\section*{The twenty-count rule and the risk of false acceptance}

\subsection*{1. Premises and conventions}

A particle counter draws a volume $V$ of air at one location. It counts particles whose size is at least a threshold $D$. Write $K$ for the count, $c$ for the true mean concentration of these particles, and $C_L$ for the class limit at the same threshold. Both concentrations are numbers per unit volume of air. The premises are:

\begin{itemize}
\item[(A)] The sampled air belongs to a reservoir of volume $W$ that holds $M$ particles. Their positions are independent and uniform in $W$. The limit $M\to\infty$, $W\to\infty$ is taken with $M/W=c$ fixed.
\item[(B)] The counter registers each particle in $V$ once and registers nothing else.
\item[(C)] $V$ is fixed before the count starts.
\item[(D)] The location passes when the measured concentration $K/V$ does not exceed $C_L$. Equality passes.
\end{itemize}

The true level is expressed by the ratio
\begin{equation}
r=\frac{c}{C_L}.
\end{equation}
The location complies when $r\le 1$. \emph{False acceptance} means that a location with $r>1$ passes. \emph{False rejection} means that a location with $r\le 1$ fails. The twenty-count rule sets
\begin{equation}
V=\frac{20}{C_L},
\end{equation}
so that the expected count at the limit, $C_LV$, is 20.

\subsection*{2. Distribution of the count}

By (A), a given particle lies in $V$ with probability $V/W$. Define $\mu=cV$. Since $W=M/c$, this probability equals $\mu/M$. The $M$ particles are independent, so $K$ is binomial:
\begin{equation}
P(K=k)=\frac{M!}{k!\,(M-k)!}\left(\frac{\mu}{M}\right)^{k}\left(1-\frac{\mu}{M}\right)^{M-k}.
\end{equation}
Separate the factors that depend on $M$:
\begin{equation}
P(K=k)=\frac{\mu^k}{k!}\left[\prod_{j=0}^{k-1}\left(1-\frac{j}{M}\right)\right]\left(1-\frac{\mu}{M}\right)^{M}\left(1-\frac{\mu}{M}\right)^{-k}.
\end{equation}
For fixed $k$ the product has a fixed number of factors, each tending to 1. The last factor also tends to 1, and $(1-\mu/M)^M\to e^{-\mu}$. Hence
\begin{equation}
P(K=k)=e^{-\mu}\frac{\mu^k}{k!},\qquad k=0,1,2,\dots
\end{equation}
This is the Poisson law with parameter $\mu$. Its terms sum to 1 because $\sum_k\mu^k/k!=e^{\mu}$.

\subsection*{3. Relative error at the limit}

The generating function of the count is
\begin{equation}
G(z)=\sum_{k=0}^{\infty}z^kP(K=k)=e^{-\mu}\sum_{k=0}^{\infty}\frac{(\mu z)^k}{k!}=e^{-\mu(1-z)}.
\end{equation}
The series converges for every $z$, so it may be differentiated term by term. At $z=1$,
\begin{equation}
\langle K\rangle=G'(1)=\mu,\qquad \langle K(K-1)\rangle=G''(1)=\mu^2.
\end{equation}
The variance follows:
\begin{equation}
\sigma_K^2=\langle K(K-1)\rangle+\langle K\rangle-\langle K\rangle^2=\mu^2+\mu-\mu^2=\mu.
\end{equation}
The measured concentration $\hat c=K/V$ has mean $\mu/V=c$ and standard deviation $\sqrt{\mu}/V$. Define the relative error as standard deviation divided by mean:
\begin{equation}
\varepsilon=\frac{\sqrt{\mu}/V}{\mu/V}=\frac{1}{\sqrt{\mu}}=\frac{1}{\sqrt{cV}}.
\end{equation}
Under the twenty-count rule $cV=rC_LV=20r$. Therefore
\begin{equation}
\varepsilon(r)=\frac{1}{\sqrt{20r}},\qquad \varepsilon(1)=\frac{1}{\sqrt{20}}.
\end{equation}
At the limit the relative error is 22.4\,\%. Conversely, a prescribed relative error $\varepsilon$ at the limit requires $V=1/(\varepsilon^2C_L)$.

\subsection*{4. Probability of passing}

Multiply the pass condition $K/V\le C_L$ by the positive number $V$:
\begin{equation}
K\le C_LV=20.
\end{equation}
The counts $0,1,\dots,20$ are mutually exclusive, so their probabilities add. With $\mu=20r$,
\begin{equation}
P_a(r)=\sum_{k=0}^{20}e^{-20r}\frac{(20r)^k}{k!}.
\end{equation}
For $r>1$ this is the probability of false acceptance. For $r\le1$ it is the probability of correct acceptance, and $1-P_a(r)$ is the probability of false rejection. The class limit enters through $r$ alone: two classes sampled by the same rule have the same curve $P_a(r)$.

\subsection*{5. Monotonicity and the worst case}

Let
\begin{equation}
S_n(\mu)=\sum_{k=0}^{n}e^{-\mu}\frac{\mu^k}{k!},\qquad P_a(r)=S_{20}(20r).
\end{equation}
Differentiate each term with the product rule:
\begin{equation}
\frac{dS_n}{d\mu}=-\sum_{k=0}^{n}e^{-\mu}\frac{\mu^k}{k!}+\sum_{k=1}^{n}e^{-\mu}\frac{\mu^{k-1}}{(k-1)!}.
\end{equation}
Relabelling $k-1\to k$ in the second sum makes it run from 0 to $n-1$. It cancels every term of the first sum except $k=n$:
\begin{equation}
\frac{dS_n}{d\mu}=-e^{-\mu}\frac{\mu^n}{n!}.
\end{equation}
Since $S_n(\mu)\to0$ as $\mu\to\infty$, integration from $\mu$ to infinity gives
\begin{equation}
S_n(\mu)=\int_\mu^\infty e^{-t}\frac{t^n}{n!}\,dt.
\end{equation}
The chain rule gives the slope of the acceptance curve:
\begin{equation}
P_a'(r)=-20\,e^{-20r}\frac{(20r)^{20}}{20!}<0\qquad(r>0).
\end{equation}
Thus $P_a$ falls strictly from 1 at $r=0$ towards 0 as $r\to\infty$. Two consequences follow.

First, the least upper bound of the false-acceptance probability over all $r>1$ is the limiting value
\begin{equation}
\lim_{r\downarrow1}P_a(r)=P_a(1)=\sum_{k=0}^{20}e^{-20}\frac{20^k}{k!}.
\end{equation}
Its value is 55.9\,\%. A location slightly above the limit is therefore more likely to pass than to fail.

Second, for each $\beta$ between 0 and 1 there is one level $r_\beta$ with
\begin{equation}
P_a(r_\beta)=\beta.
\end{equation}
If $\beta<P_a(1)$, then $r_\beta>1$, and every location with $r\ge r_\beta$ passes with probability at most $\beta$.

\subsection*{6. Effect of a larger volume}

Replace 20 by a positive integer $m$, so that $V=m/C_L$. The pass condition becomes $K\le m$, and the mean count becomes $mr$. The probability of passing is $S_m(mr)$.

Take $r>1$ and $0<z<1$. If $K\le m$, then $z^{K-m}\ge1$. If $K>m$, then $z^{K-m}>0$. So $z^{K-m}$ is at least the indicator of the event $K\le m$. Taking the mean and using $G(z)$ with $\mu=mr$,
\begin{equation}
S_m(mr)\le z^{-m}e^{-mr(1-z)}=\exp\{m[-\ln z-r(1-z)]\}.
\end{equation}
The bracket has derivative $-1/z+r$ and second derivative $1/z^2>0$. Its minimum is at $z=1/r$, which lies in the allowed interval. Insertion gives
\begin{equation}
S_m(mr)\le\exp[-m(r-1-\ln r)],\qquad r>1.
\end{equation}
The function $r-1-\ln r$ is zero at $r=1$ and has derivative $1-1/r>0$ for $r>1$, so it is positive there. At fixed $r>1$ the risk of false acceptance tends to zero as $m$ grows. A risk of at most $\beta$ is ensured by
\begin{equation}
m\ge\frac{\ln(1/\beta)}{r-1-\ln r}.
\end{equation}
This condition is sufficient, because it comes from an upper bound.

The worst case behaves differently. At $r=1$, $G(z)=[e^{-(1-z)}]^m$, so $K$ has the distribution of a sum of $m$ independent Poisson variables of mean 1 and variance 1. The central limit theorem applies to this sum:
\begin{equation}
S_m(m)=P\left(\frac{K-m}{\sqrt m}\le0\right)\longrightarrow\frac12\qquad(m\to\infty).
\end{equation}
A larger volume narrows the range of levels that carry a given risk. It does not bring the worst-case risk to zero.

\subsection*{7. A guarded acceptance count}

The worst-case risk can be limited by changing the pass condition. Keep $V=20/C_L$, but accept when $K\le a$ with an integer $a<20$. The probability of passing is then $S_a(20r)$. Since $S_a$ decreases with its argument,
\begin{equation}
S_a(20r)<S_a(20)\qquad(r>1).
\end{equation}
Hence the condition
\begin{equation}
S_a(20)\le\beta
\end{equation}
keeps false acceptance below $\beta$ at every level above the limit. Each increase of $a$ adds a positive term to $S_a(20)$, so the largest admissible $a$ is found by adding terms until the next one would exceed $\beta$. Such an $a$ exists when $\beta\ge e^{-20}$ and $\beta<S_{19}(20)$ keeps it below 19.

The price is paid by compliant locations. For $r\le1$ the probability of false rejection is
\begin{equation}
1-S_a(20r)=1-S_{20}(20r)+\sum_{k=a+1}^{20}e^{-20r}\frac{(20r)^k}{k!}.
\end{equation}
The last sum is the increase over the unguarded rule. It is positive for $r>0$.

\subsection*{8. Several locations}

Let $J$ locations have levels $r_1,\dots,r_J$ and independent counts, each sampled by the twenty-count rule. The zone passes when every location passes. Independence gives
\begin{equation}
P_{\mathrm{zone}}=\prod_{i=1}^{J}P_a(r_i).
\end{equation}
Each factor is at most 1, so $P_{\mathrm{zone}}$ does not exceed the pass probability of the worst location. If one location has level $r>1$ and the others have levels near zero, their factors are near 1 and the zone passes with probability near $P_a(r)$. Additional clean locations thus give no protection against one missed excess.

\subsection*{9. Illustration: ISO 4 minienvironment at 0.2 $\mu$m}

The limit for ISO class number $N$ is taken from the class formula without rounding:
\begin{equation}
C_L=10^{N}\left(\frac{D_0}{D}\right)^{2.08}\ \mathrm{m^{-3}},\qquad D_0=0.1\ \mu\mathrm{m}.
\end{equation}
With $N=4$ and $D=0.2\ \mu$m, the limit is $C_L=$ 2365 m$^{-3}$. The sample volume is
\begin{equation}
V=\frac{20}{C_L}=8.46\ \text{litres}.
\end{equation}
For an assumed counter flow $Q=$ 500 cm$^3$/s, the sampling time $V/Q$ is 16.9 s.

The sum for $P_a(r)$ gives the following probabilities for five chosen true levels.

\begin{center}
\begin{tabular}{cccc}
$r$ & $c$ (m$^{-3}$) & mean count $20r$ & $P_a(r)$ (\%)\\
\hline
0.75 & 1774 & 15 & 91.7\\
1.00 & 2365 & 20 & 55.9\\
1.25 & 2956 & 25 & 18.5\\
1.50 & 3548 & 30 & 3.53\\
1.75 & 4139 & 35 & 0.430\\
\end{tabular}
\end{center}

The first two rows are correct acceptances. The last three are false acceptances.

For $\beta=$ 5\,\%, the root of $P_a(r_\beta)=\beta$ is $r_\beta=$ 1.45. This corresponds to a true concentration of 3437 m$^{-3}$. A single pass under the twenty-count rule therefore has a probability of at most 5\,\% at or above this concentration, and a greater one below it.

Now take $r=$ 1.25. A fourfold volume, $m=4\times20$, lowers the false-acceptance probability from 18.5\,\% to 2.26\,\%. The exponential bound for this volume is 11.7\,\%. To ensure a risk of at most $\beta$ at this level, the bound asks for $m=$ 112, a volume of 47.4 litres and a sampling time of 94.7 s.

With the original volume, the guarded rule for the same $\beta$ has $a=$ 12. Its worst-case false acceptance is $S_a(20)=$ 3.90\,\%, compared with 55.9\,\% for the unguarded rule. A compliant minienvironment at $r=$ 0.5 is then falsely rejected with probability 20.8\,\%.

How do a larger volume and a guarded count each change the chance of passing at a given true level? The plot shows the probability of passing against $r$ for the twenty-count rule, for the fourfold volume with $m=4\times20$, and for the guarded rule with $V=20/C_L$ and $a=$ 12. The larger volume steepens the fall but leaves the probability at $r=1$ above one half, whereas the guarded count moves the fall to lower levels, which brings the curve below $\beta=$ 5\,\% at the limit and makes compliant locations fail more often.

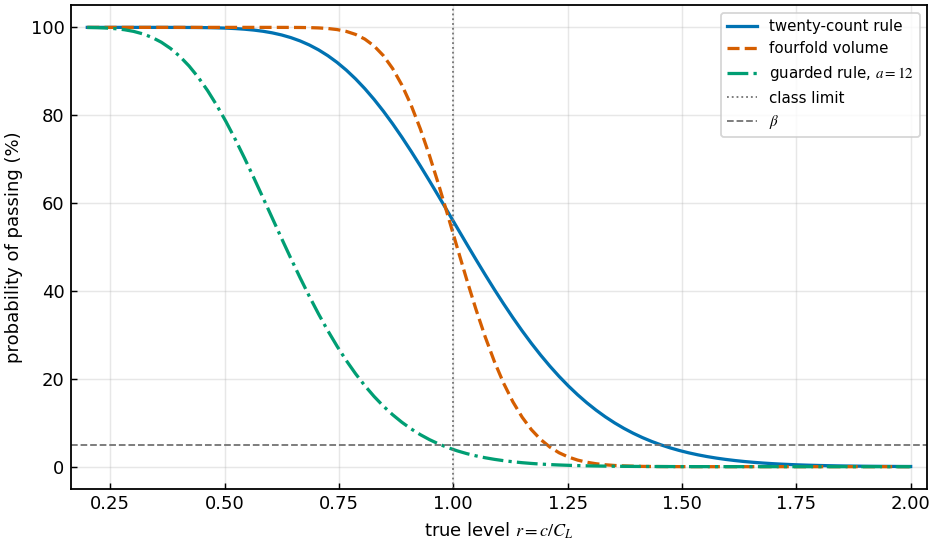

